Working notes: how the limiting oxide thickness on an aluminium contact responds

The question

An aluminium contact film stands in O₂ at 300 K and grows an oxide of thickness X. I call the oxide finished when its growth rate has fallen to Rmin = 10⁻⁶ nm/s. Which way, and how far, does the finished thickness move if I

(a) warm the film by 30 K,
(b) raise the metal's work function by 0.1 eV,
(c) raise the ion's jump barrier by 0.1 eV,
(d) lower the chosen rate Rmin by a factor 10,
(e) warm the film by 30 K from a start at 390 K,
(f) heat the film to 460 K?

In each case I change the named quantity and hold the other inputs fixed. I want the sign from an argument first and the size from a calculation second.

The model and its premises

Metal ions of charge q = ze cross a barrier W to enter the oxide. The distance from the starting site to the barrier top is the half-jump distance a. Electrons pass from the metal to oxygen levels at the outer surface until the two are in equilibrium. This leaves the metal positive and sets a voltage V across the oxide, which I take as a positive magnitude independent of X. With no space charge in the oxide the field is uniform, V/X, and it pushes positive ions outward. Over the distance a it does the work qaV/X, which lowers the barrier by that amount.

Counting forward jumps alone, I have

R(X) = dX/dt = R₀₀ exp[−(W − qaV/X)/kT].

Here R₀₀ is the rate at zero remaining barrier. I take W and R₀₀ as independent of temperature, and R₀₀ > Rmin.

For the voltage I use the work function of Al(100), Φ = 4.31 eV (compiled value, Tran 2019). I assume an oxygen level at a depth A = 5.8 eV below the vacuum level, with a common vacuum reference before charge transfer and no interface dipoles. Equilibrium then requires eV = A − Φ, so V = 1.49 V.

The other parameters are assumed too: z = 3, a = 0.2 nm, W = 1.6 eV and R₀₀ = 10¹² nm/s. The thicknesses below are therefore those of the model film.

The limiting thickness

R decreases as X increases, so it can equal Rmin at no more than one thickness. I write Λ = ln(R₀₀/Rmin), set R = Rmin and take the logarithm:

W − qaV/X = kTΛ.

This says that the barrier remaining at the finish is kTΛ. The field must supply the rest of W, which I call the field's share:

D = W − kTΛ.

Since qaV/X = D at the finish, the limiting thickness is

X_L = qaV/D = qaV/[W − kT ln(R₀₀/Rmin)], for D > 0.

As X grows without bound, R falls towards R₀₀ exp(−W/kT). If this floor is at or above Rmin, no finite thickness brings the rate down to Rmin. The boundary is D = 0, which gives the critical temperature

T_c = W/(kΛ).

A limit exists for T < T_c, and none exists for T ≥ T_c, within the forward-jump law. Substituting T_c gives a second form:

X_L = (qaV/W)/(1 − T/T_c).

For the starting film Λ = 41.4, D = 0.529 eV, X_L = 1.69 nm and T_c = 448 K.

Signs before sizes

Every change acts through the numerator qaV or through the field's share D. With primes for the changed film, and with q and a fixed,

X_L′/X_L = (V′/V)(D/D′).

A larger voltage maintains a given field across a thicker oxide, so X_L rises in proportion to V. A larger D demands a stronger field at the finish, and at fixed V a stronger field means a thinner oxide.

For small changes the logarithmic slopes are

∂ln X_L/∂ln V = 1,
∂ln X_L/∂ln T = kTΛ/D = T/(T_c − T),
∂ln X_L/∂ln W = −W/D.

Their sum is (D + kTΛ − W)/D = 0. This is the required result: multiplying qV, W and kT by one common factor leaves every exponent, and hence X_L, unchanged.

Change (a): warmer by 30 K

Reasoning. Warm ions cross a higher remaining barrier at the same rate. The field has less to supply, D shrinks, and the oxide finishes thicker.

Calculation. D falls by kΔTΛ = 0.107 eV. The ratio of thicknesses is

X_L′/X_L = (T_c − T)/(T_c − T − ΔT).

The limit moves from 1.69 nm to 2.12 nm, a rise of 25.4 %. The slope at the start would have predicted 20.3 %. The full rise is larger because D shrinks throughout the step, which makes each further kelvin count for more.

Change (b): work function higher by 0.1 eV

Reasoning. The metal's electrons now start closer in energy to the oxygen level. Less charge transfer is needed for equilibrium, V drops, and the oxide must be thinner to hold the same final field. D contains no voltage, so T_c stays where it was.

Calculation. The voltage becomes (A − Φ − ΔΦ)/e = 1.39 V. The relative fall in thickness is ΔΦ/(A − Φ), with no correction for the finite step because X_L is linear in V. The limit becomes 1.58 nm, a fall of 6.71 %.

Change (c): barrier higher by 0.1 eV

Reasoning. The remaining barrier at the finish is kTΛ, which has not changed. The whole increase in W therefore falls on the field. D rises by ΔW and the oxide finishes thinner. It takes more heat to cross the higher barrier at the rate Rmin without a field, so T_c rises.

Calculation. The ratio is D/(D + ΔW). The limit becomes 1.42 nm, a fall of 15.9 %. The starting slope would give a fall of 18.9 %, which is too much, because D grows during the change and weakens the response. The critical temperature rises to 476 K.

Change (d): chosen rate lower by a factor 10

Reasoning. I now call the film finished at a slower rate, so growth runs on to a greater thickness. The oxide itself follows the same growth law as before; what has moved is the point at which I stop following it.

Calculation. Λ rises by ln f, where f is the factor, and D falls by kT ln f = 0.0595 eV. The ratio is D/(D − kT ln f). The limit becomes 1.91 nm, a rise of 12.7 %, and T_c falls to 424 K.

The same formula tells me how far this can go. The limit survives as long as kT ln f < D, that is, f < exp(D/kT) = 7.57 × 10⁸. At that factor Rmin has reached the floor R₀₀ exp(−W/kT).

For these values, the shifts in D in (a), (c) and (d) fall in the same order of size as the percentage changes in thickness. Warming removes 0.107 eV, the barrier change adds 0.1 eV, and the lower rate removes 0.0595 eV. 

Change (e): the same warming from 390 K

Reasoning. The step removes the same energy kΔTΛ from D, but D is already smaller at the warmer start. The relative response must therefore exceed that in (a).

Calculation. The limit goes from 4.32 nm to 8.95 nm, a factor of 2.07, against 1.25 in (a). What governs the response is the distance to T_c, and the step has used up a larger fraction of it.

Change (f): heating to 460 K

Reasoning. This temperature lies above T_c. Ions cross the full barrier faster than Rmin requires, even with no help from the field. The forward-jump law then has no limiting thickness, and the negative value obtained by inserting this temperature into X_L is not a solution.

Calculation. The floor of the rate is 2.95 × 10⁻⁶ nm/s, which is 2.95 times Rmin.

Before I trust that answer I must check the premise of forward jumps. Suppose that reverse jumps have the same prefactor and a symmetric barrier. The field raises their barrier by qaV/X, so the net rate is

R_net = 2R₀₀ exp(−W/kT) sinh[qaV/(XkT)].

The ratio of reverse to forward jumps is exp[−2qaV/(XkT)]. At X = X_L this equals exp(−2D/kT), which is 1.75 × 10⁻¹⁸ for the starting film. It tends to 1 as T approaches T_c from below, since D then tends to zero.

Setting R_net = Rmin gives

X_net = qaV/{kT arsinh[½ exp(D/kT)]}.

This is finite on both sides of T_c, because R_net tends to zero as X grows. At 460 K it gives 134 nm. At 300 K it gives 1.69 nm, in agreement with X_L to the figures printed. So the loss of the limit at T_c belongs to the forward-jump law. With these reverse jumps included, the loss becomes a rise to a large but finite thickness.

Changes (e) and (f) turn on where, if anywhere, the growth rate falls to Rmin, so I plot the rate against thickness at 390 K, 420 K and 460 K, with V = 1.49 V, W = 1.6 eV and R₀₀ held fixed. The forward-jump curves at the two lower temperatures cross Rmin at 4.32 nm and 8.95 nm, while the one at 460 K levels off above it. With reverse jumps included, the rate at 460 K keeps falling and crosses Rmin at 134 nm.

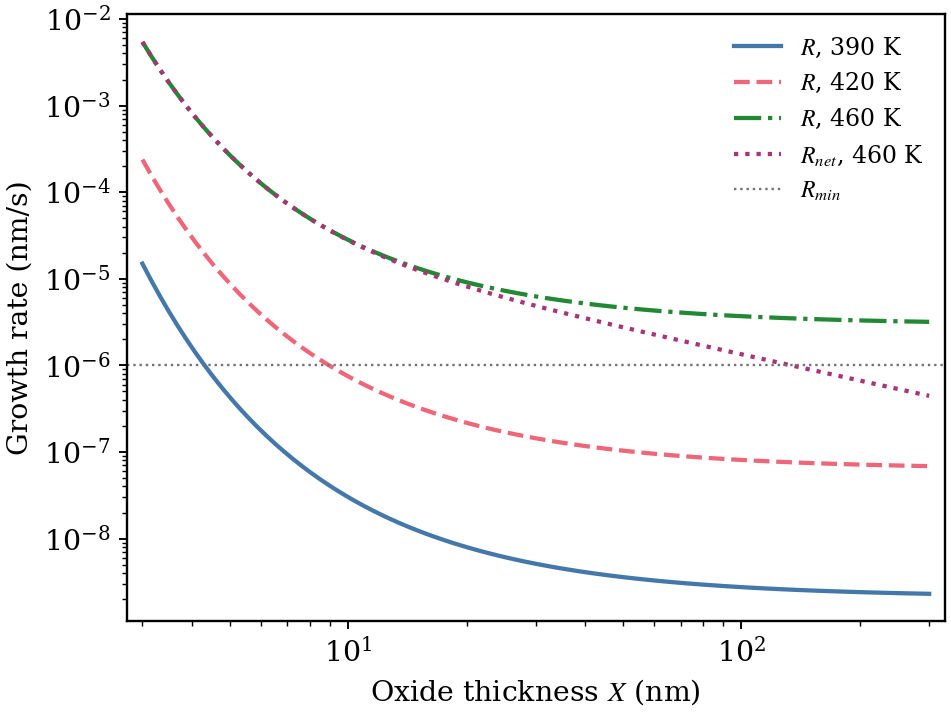

A combined change as a check

Can a higher barrier cancel the warming in (a)? The two changes push D in opposite directions, so it can. Cancellation requires

ΔW = kΔTΛ = 0.107 eV.

X_L then returns to 1.69 nm at 330 K. The critical temperature becomes (W + kΔTΛ)/(kΛ) = T_c + ΔT, so the film keeps its distance from T_c as well.

A lower voltage could also restore the thickness, through V′/V = D′/D = 0.797. It would leave T_c unchanged, and the warmed film would remain closer to losing its forward-jump limit. Two films with equal thickness at one temperature can thus respond differently to the next step in temperature: the relative response is set by T_c − T, and the voltage does not enter it.